# Plan: stagger the two absorbers

The next run should move one absorber and leave the other in place. The test case is a one-dimensional model reaction with a symmetric barrier. $N$ is its exact reaction probability, and $N_\epsilon$ is the value computed with absorbers in front of hard walls.

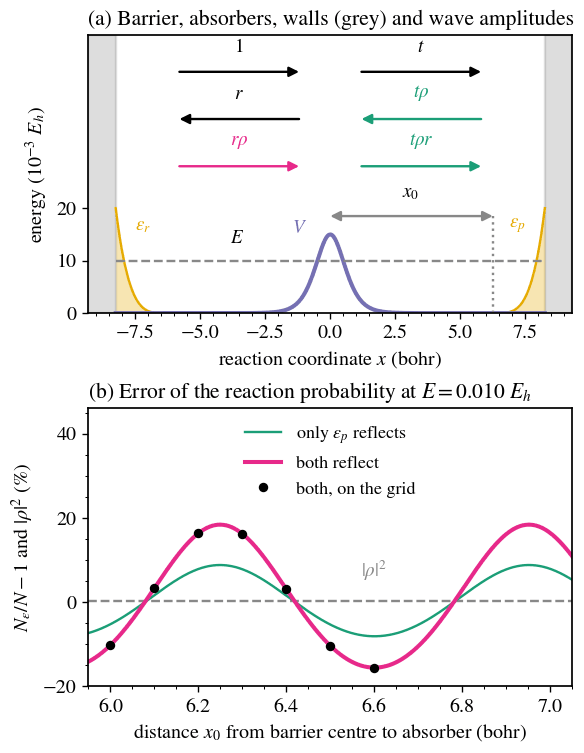

**One echo.** In (a), follow the green arrows. The product absorber returns a fraction $\rho$ of the transmitted amplitude $t$, and the barrier sends it back to interfere with $t$. The dashed line in (b) puts the returned flux $|\rho|^2$ at only 0.18%, but the amplitude is $\sqrt{0.0018}\approx0.042$. Interference doubles this to about 8%, the swing of the green curve.

**Two echoes.** The pink arrow is the matching echo on the reactant side. Compare the magenta swing with the green one: at equal distances, the echoes add in step.

**The move.** Let $d$ be the distance from a magenta peak to the next trough. Shifting an absorber by $d$ reverses its echo. Keep the reactant side fixed and move the product absorber, with its wall, outward by $d$.

**Prediction.** The first-order errors cancel. What remains is of order $|\rho|^2$, between $-4|\rho|^2\approx-0.7\%$ and zero, for any starting $x_0$ in (b). Test it at the seven black points, then at other energies, resetting $d$ to a quarter of the wavelength each time.